Capacitance measurements of interface traps return the trap density $D(E)$ averaged thermally over energies around the Fermi level $E_F$. For smooth densities, this average is approximately $D+(\pi^2/6)(kT)^2D''$, evaluated at $E_F$. We tested the formula against numerical integration for model Gaussian peaks. The tallest black contour in Fig. 1a sets the range: above its top, at $\sigma\approx120$ meV, the error stays below 1% of the bare peak height at every Fermi level drawn. Only the ratio $\sigma/kT$ matters, so the condition becomes $\sigma\gtrsim120/25.9\approx4.6\,kT$.

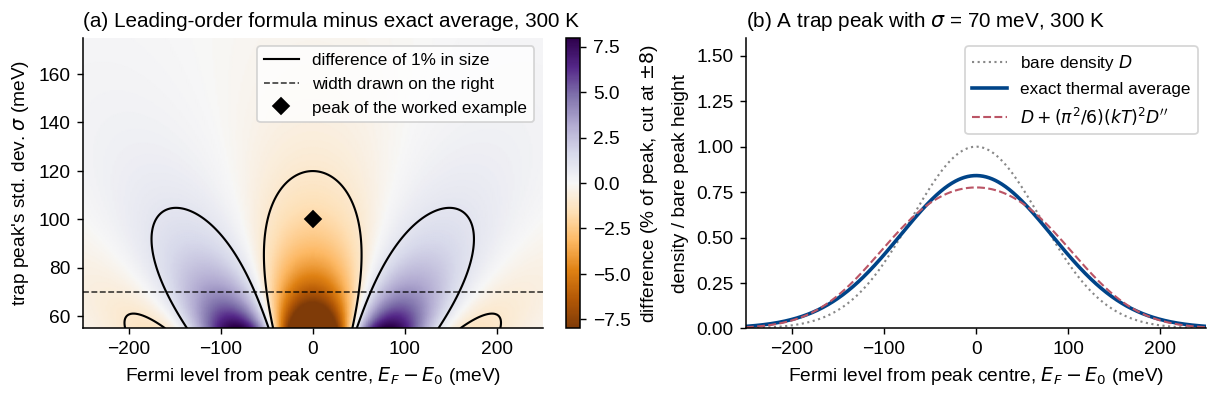

**Figure 1.** Thermal averaging of Gaussian trap peaks centred at $E_0$, with standard deviation $\sigma$, at 300 K. (a) Formula minus exact average, as a percentage of bare peak height, not of local density. Diamond: centre of a 100 meV example peak. (b) Densities along the dashed line in (a).

Below this limit, agreement can be local. Along the dashed line in Fig. 1a, the colour changes sign wherever the red and blue curves in Fig. 1b cross. The first omitted term contains the fourth derivative of $D$, which alternates in sign across a Gaussian. The pale gaps between the coloured lobes therefore mark sign changes in the error, not wider validity of the formula.